ELMORE DELAY OF A BIT LINE: THE CROSSOVER BETWEEN VOLTAGE AND CURRENT SENSING

Model and conventions

The bit line is a uniform, linear, distributed line of total resistance R > 0 and total capacitance C > 0, without inductance or leakage. The position ξ runs from 0 at the selected cell to 1 at the sensor. The voltage v(ξ,t) is the departure from the precharge level, counted positive in the direction in which the cell drives the line. The current i(ξ,t) is counted positive where v falls toward the sensor.

The cell is a source voltage u(t) behind a constant resistance Rb or, equivalently, a source current j(t) = u(t)/Rb in parallel with Rb. The sensor is a constant resistance RL, without capacitance, between the end of the line and the precharge level. Both resistances are finite and non-negative unless a limit is stated. The line starts at v = 0. A read is a step of u from 0 to U0 at t = 0, that is, a step of j from 0 to J0 = U0/Rb.

The output is the sensor current i(1,t) or the sensor voltage v(1,t) = RL i(1,t). Divided by their steady values, both give the same step response y(t). The impulse response is h = dy/dt, and its Laplace transform H(s) has H(0) = 1. The Elmore delay is defined as τ = −dH/ds at s = 0.

Voltage sensing means the limit RL → ∞, with the voltage as output. Ideal current sensing means RL = 0, with the current as output. A current-source cell means the limit Rb → ∞ at fixed j.

Result

Under these premises the Elmore delay from cell to sensor is

τ = C[Rb RL + R(Rb + RL)/2 + R²/6]/(Rb + RL + R).   (1)

Its limits for voltage sensing and for ideal current sensing are

τV = C(Rb + R/2),   τI = RC(3Rb + R)/[6(Rb + R)].   (2)

For a current-source cell read into a short, τI becomes RC/2. Between the two limits the delay is the weighted mean

τ = (1 − w)τI + wτV,   w = RL/(Rb + R + RL),   (3)

where w is also the steady sensor voltage as a fraction of U0. The delay rises monotonically with RL and is halfway between its limits at RL = Rb + R. For a current-source cell it is already twice its lowest value at RL = R/2.

For a model SRAM bit line with assumed values R = 400 Ω, C = 100 fF and Rb = 50 kΩ, a sensor of 1 kΩ gives τ = 117 ps, between τI = 19.9 ps and τV = 5.02 ns.

Problems 1 to 4 prove these statements. Problems 5 and 6 connect τ with the time at which the output reaches a threshold, and Problem 7 treats the SRAM line.

Problem 1. The transfer function

Show that H(s) = D(0)/D(s), where θ² = sRC and

D(s) = (Rb + RL) cosh θ + R(sinh θ)/θ + (Rb RL/R) θ sinh θ.   (4)

Find the steady sensor current and voltage.

Solution. A length dξ has resistance R dξ and capacitance C dξ. Ohm's law and conservation of charge give

∂v/∂ξ = −Ri,   ∂i/∂ξ = −C ∂v/∂t.

The conditions at the ends are v(0,t) = u(t) − Rb i(0,t) and v(1,t) = RL i(1,t). Write V, I, U and J for the Laplace transforms of v, i, u and j. Since the line starts at v = 0,

dV/dξ = −RI,   dI/dξ = −sCV,

and therefore d²V/dξ² = θ²V. The solution that carries the current I(1) into the sensor and meets the condition there is

V(ξ) = I(1){RL cosh[θ(1 − ξ)] + (R/θ) sinh[θ(1 − ξ)]},

I(ξ) = I(1){cosh[θ(1 − ξ)] + (RL θ/R) sinh[θ(1 − ξ)]}.

The condition at the cell reads U = V(0) + Rb I(0). Inserting the two expressions at ξ = 0 gives U = I(1)D(s), with D as in (4).

Each term of (4) is even in θ. The sign chosen for the square root is therefore immaterial, and D is an entire function of s. At s = 0 it equals the series resistance Rb + R + RL. The transfer function from source voltage to sensor current is 1/D(s), and normalising it to 1 at s = 0 gives H = D(0)/D(s). The steady values are

i∞ = U0/(Rb + R + RL),   v∞ = RL i∞ = wU0.   (5)

Problem 2. The delay

Prove (1). Show also that τ is the sum of all capacitance elements of the line, each multiplied by the resistance seen from its position when the source is set to zero.

Solution. To first order in θ² = sRC,

cosh θ = 1 + θ²/2 + …,   (sinh θ)/θ = 1 + θ²/6 + …,   θ sinh θ = θ² + …

Insertion into (4) gives

D(s) = (Rb + RL + R) + sC[R(Rb + RL)/2 + R²/6 + Rb RL] + O(s²).

From H = D(0)/D(s) it follows that τ = D′(0)/D(0), the prime denoting the derivative with respect to s. This ratio is (1). It is symmetric under exchange of Rb and RL.

From the position ξ, one path leads through the cell and has resistance Rb + Rξ. The other leads through the sensor and has resistance RL + R(1 − ξ). In parallel they give

ρ(ξ) = (Rb + Rξ)[RL + R(1 − ξ)]/(Rb + R + RL).

Over the interval from 0 to 1, the functions ξ and 1 − ξ each integrate to 1/2, and ξ(1 − ξ) integrates to 1/6. The numerator of ρ therefore integrates to the bracket in (1), so that

τ = C ∫₀¹ ρ(ξ) dξ.   (6)

Problem 3. The limiting cases

Derive (2), and show that a current-source cell has

τ = C(RL + R/2).   (7)

Show that a current-source cell driving an open line has no steady state, and that its output approaches the ramp

v(1,t) = (J0/C)(t − RC/6).   (8)

Solution. Divide the numerator and denominator of (1) by RL and let RL → ∞. The terms that remain give τV = C(Rb + R/2). In the language of (6), the path through the sensor is open and ρ = Rb + Rξ: the whole capacitance is charged through the cell resistance.

Setting RL = 0 in (1) gives C(R Rb/2 + R²/6)/(Rb + R), which is τI in (2). It can be rewritten as

τI = RC/2 − R²C/[3(Rb + R)].

Thus τI rises from RC/6 at Rb = 0 toward RC/2 as Rb → ∞. It stays bounded, whereas τV grows linearly with Rb.

By the symmetry of (1), the limit Rb → ∞ follows from τV on replacing Rb by RL, which gives (7). With RL = 0 this is RC/2. Here ρ = R(1 − ξ), so the cell resistance has dropped out and each capacitance element sees the stretch of line between itself and the short.

If both Rb and RL tend to infinity, (7) diverges, and the output must be found from the transfer function itself. The sensor voltage is V(1) = Rb RL J/D(s). In the double limit the last term of (4) is the one that survives, and

V(1) = RJ/(θ sinh θ).

Put J = J0/s and use 1/(θ sinh θ) = 1/θ² − 1/6 + O(θ²). Then

V(1) = J0/(Cs²) − J0R/(6s) + terms regular at s = 0.

The first two terms invert to (8). The other poles lie at s = −n²π²/(RC), with n = 1, 2, …, and contribute decaying exponentials. On the ramp, a voltage ΔV is reached at the time CΔV/J0 + RC/6.

Problem 4. The crossover

Prove (3) and show that τ increases with RL. Find the sensor resistance that gives a prescribed delay τ*, the resistance R× at which τ is halfway between τI and τV, and the resistance R₂ at which τ = 2τI.

Solution. Collect the terms of the numerator of (1) according to whether they contain RL:

C(R Rb/2 + R²/6) + RL C(Rb + R/2) = (Rb + R)τI + RL τV.

Division by Rb + R + RL gives (3). The difference between the limits is

τV − τI = C(Rb² + Rb R + R²/3)/(Rb + R),

which is positive. Since dw/dRL = (Rb + R)/(Rb + R + RL)², the slope is

dτ/dRL = C(Rb² + Rb R + R²/3)/(Rb + R + RL)² > 0.

The crossover is therefore a monotonic passage from τI to τV. By (3) and (5),

τ − τI = (τV − τI) v∞/U0.

For a given cell and line, the delay in excess of τI is proportional to the voltage swing that the sensor allows.

Solving (3) for RL gives, for τI ≤ τ* < τV,

RL = (Rb + R)(τ* − τI)/(τV − τ*).   (9)

Because τ increases with RL, this is the largest sensor resistance for which the delay does not exceed τ*. At the halfway point the two differences in (9) are equal, so

R× = Rb + R.   (10)

There w = 1/2: the sensor receives half the open-line voltage and half the short-circuit current.

From (2), τV − 3τI = C Rb²/(Rb + R), which is non-negative. Hence 2τI lies below τV and the doubling point exists. Putting τ* = 2τI in (9) gives

R₂ = R(Rb + R)(3Rb + R)/(6Rb² + 3Rb R + R²),   (11)

which tends to R/2 as Rb → ∞.

For Rb ≫ R the two resistances R₂ and R× are far apart, and they divide the RL axis into three ranges. For RL ≪ R/2, equation (7) gives τ ≈ RC/2, and the line sets the delay. For R/2 ≪ RL ≪ Rb it gives τ ≈ C RL, and the sensor sets the delay. For RL ≫ Rb, equation (3) gives τ ≈ τV ≈ C Rb, and the cell sets the delay.

Over what range of RL does the sensor set the delay? The plot shows (1) and (7) against RL for the model SRAM line with the assumed values R = 400 Ω, C = 100 fF and Rb = 50 kΩ, with points at R₂ = 201 Ω and R× = 50.4 kΩ. Between these points the delay grows roughly in proportion to RL; below R₂ it levels off at τI = 19.9 ps, and above R× it saturates at τV = 5.02 ns, whereas the current-source result (7) keeps rising.

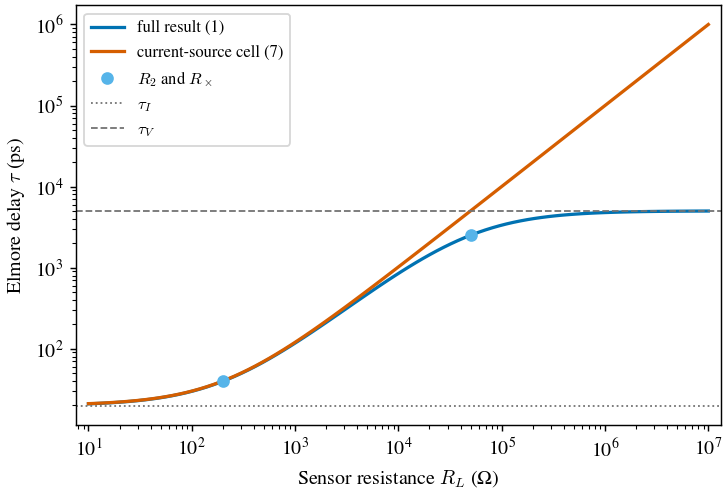

Problem 5. The meaning of τ in time

Let a = Rb/R and b = RL/R. Show that the poles of H are simple and lie at s = −1/τₙ, where τₙ = RC/λₙ² and λₙ is the positive root of

Φ(λ) = λ + arctan(aλ) + arctan(bλ) = nπ,   n = 1, 2, …   (12)

Deduce that y(t) rises monotonically from 0 to 1 and that

τ = Σ τₙ = ∫₀^∞ t h(t) dt = ∫₀^∞ [1 − y(t)] dt.   (13)

Solution. At a zero of D, the solution of Problem 1 with I(1) ≠ 0 has U = 0. Multiply d²V/dξ² = sRCV by the complex conjugate of V, integrate by parts, and use V(0) = −Rb I(0) and V(1) = RL I(1). The result is

sC ∫₀¹ |V|² dξ = −Rb|I(0)|² − RL|I(1)|² − R ∫₀¹ |I|² dξ.

The right side is real and negative, so s is real and negative. Put θ² = −λ² with λ > 0. Equation (4) becomes

λD/R = (a + b)λ cos λ + (1 − abλ²) sin λ = M(λ) sin Φ(λ),   (14)

where M(λ) = √[(1 + a²λ²)(1 + b²λ²)]. The last step uses the addition theorem for the sine: the angle arctan(aλ) + arctan(bλ) has cosine (1 − abλ²)/M and sine (a + b)λ/M.

The zeros are thus given by (12). The function Φ starts at 0 and has the slope

Φ′(λ) = 1 + a/(1 + a²λ²) + b/(1 + b²λ²) ≥ 1.

Each n therefore gives one simple zero. The two arctangents add to less than π, so (n − 1)π < λₙ ≤ nπ, and Σ τₙ converges.

D is an entire function of order 1/2, since it is built from exponentials of ±√(sRC). Hadamard's factorisation theorem, for an entire function of order below 1 that does not vanish at the origin, gives D(s) = D(0) Π(1 + sτₙ). Hence

H(s) = Π 1/(1 + sτₙ).

Each factor is the transform of exp(−t/τₙ)/τₙ, a non-negative function of unit area and mean time τₙ. Their convolution h is non-negative and has unit area, so y rises monotonically from 0 to 1. Mean times add under convolution, and the mean time of h is −H′(0) = τ. This proves the first two equalities of (13), and an integration by parts proves the third. The Elmore delay is the area between the step response and its final value.

Problem 6. Threshold times

Show that for t > 0

y(t) = 1 − Σ Aₙ exp(−t/τₙ),   Aₙ = 2(−1)ⁿ⁺¹(1 + a + b)/[M(λₙ)Φ′(λₙ)].   (15)

Bound the terms with n ≥ 2, find the time at which the first term alone gives y = f for a fraction 0 < f < 1, and give the corresponding formulas for voltage sensing.

Solution. The transform of y is D(0)/[sD(s)], and its inverse for t > 0 is the sum of the residues of D(0)exp(st)/[sD(s)]. The pole at s = 0 contributes 1. Since s is proportional to λ², one has s dD/ds = (λ/2) dD/dλ. At λₙ, where sin Φ = 0 and cos Φ = (−1)ⁿ, equation (14) gives

s dD/ds = (−1)ⁿ R M(λₙ)Φ′(λₙ)/2.

With D(0) = R(1 + a + b), the residues are those of (15).

Because M ≥ 1 and Φ′ ≥ 1, each coefficient obeys |Aₙ| ≤ 2(1 + a + b). Also λₙ² > (n − 1)²π² ≥ (n − 1)π². The terms with n ≥ 2 are therefore bounded by a geometric series with the sum

ε(t) = 2(1 + a + b) q/(1 − q),   q = exp[−π²t/(RC)].   (16)

This bound decreases with t. The first term alone gives y = f at

t(f) = τ₁ ln[A₁/(1 − f)].   (17)

Provided this time is positive, the full response at t(f) differs from f by at most ε(t(f)).

For voltage sensing, D/RL tends to cosh θ + aθ sinh θ, which equals 1 at s = 0. The argument of Problem 5 applies to this function, with I(1) = 0 and the sensor term absent from the integral identity. In the limit b → ∞ the angle arctan(bλ) becomes π/2 and (1 + a + b)/M becomes 1/[λ√(1 + a²λ²)]. Equations (12) and (15) turn into

λₙ + arctan(aλₙ) = (n − 1/2)π,

Aₙ = 2(−1)ⁿ⁺¹/{λₙ √(1 + a²λₙ²) [1 + a/(1 + a²λₙ²)]}.   (18)

For n ≥ 2 one has λₙ > (n − 1)π and |Aₙ| < 2/π. The bound (16), evaluated with any finite b, therefore covers the open line as well, and (17) holds with τ₁ and A₁ taken from (18).

Problem 7. An SRAM bit line with a 1 kΩ current sensor

A model SRAM bit line has the assumed values R = 400 Ω and C = 100 fF. Its cell has an assumed output resistance Rb = 50 kΩ and an assumed source current J0 = 20 µA, so that U0 = 1 V. The sensor has RL = 1 kΩ. All results below belong to this model.

(a) Find the Elmore delay and compare it with the two limits.

(b) Locate the sensor within the crossover, and find the largest RL that meets a target delay of 50 ps.

(c) Assume that the current sensor decides at 9/10 of its steady current, and that a voltage sensor on the open line decides at an assumed swing ΔV = 100 mV. Which decides first?

Solution. (a) The line has RC = 40 ps. The three terms of (1), in the order written, contribute 97.3 ps, 19.8 ps and 0.0519 ps. The first, which contains the product Rb RL, is the largest. Their sum is

τ = 117 ps.

Equation (2) gives τV = 5.02 ns and τI = 19.9 ps. The current sensor shortens the Elmore delay by a factor of 42.8 relative to voltage sensing, but its delay is still 5.89 times that of a short.

Treating the cell as a current source, equation (7) gives 120 ps, which is 2.4 % above τ. Treating the sensor as a short in addition gives RC/2 = 20 ps, too small by a factor of 5.86.

(b) Equations (10) and (11) give R× = 50.4 kΩ and R₂ = 201 Ω. The sensor lies between them, with w = 0.0195. Equations (1) and (5) give the course of the crossover:

RL = 0:   τ = 19.9 ps,   v∞ = 0,   i∞ = 19.8 µA

RL = R₂:   τ = 39.8 ps,   v∞ = 3.98 mV,   i∞ = 19.8 µA

RL = 1 kΩ:   τ = 117 ps,   v∞ = 19.5 mV,   i∞ = 19.5 µA

RL = R×:   τ = 2.52 ns,   v∞ = 500 mV,   i∞ = 9.92 µA

RL → ∞:   τ = 5.02 ns,   v∞ = 1 V,   i∞ = 0

The sensor collects 98.1 % of the short-circuit current, because RL is small compared with Rb + R. Its delay is nevertheless more than twice τI, because RL exceeds R₂. By (9), the target of 50 ps requires RL ≤ 305 Ω.

(c) With the current sensor, a = 125 and b = 2.50. Equations (12) and (15) give λ₁ = 0.6007, τ₁ = 110.8 ps and A₁ = 1.060. By (17), the current reaches half its steady value at 83.2 ps and 9/10 of it at 262 ps.

For the open line, (18) gives λ₁ = 0.08932, τ₁ = 5.013 ns and A₁ = 1.0013. The voltage reaches 9/10 of its steady value at 11.6 ns. The voltage sensor, however, decides at the fraction f = ΔV/U0 = 0.10, which is reached at 535 ps. The ramp (8) of a current-source cell would give 507 ps.

At the earliest of these times, 83.2 ps, the bound (16) is 3.1 × 10⁻⁷. The omitted terms change y by no more than this in any of the evaluations of (17).

The current sensor decides first, by a factor of 2.04 in time. This factor is smaller than the ratio τV/τ = 42.8: by (13) the Elmore delays measure the whole approach to the steady state, whereas the voltage sensor uses the first 10 % of its swing.

At the moment when the current sensor decides, the first term of (15) puts the open line at a swing of 49.6 mV. Since the response is monotonic, this is the break-even threshold of the model. A voltage sensor with a lower threshold decides before the 1 kΩ current sensor, and one with a higher threshold decides after it.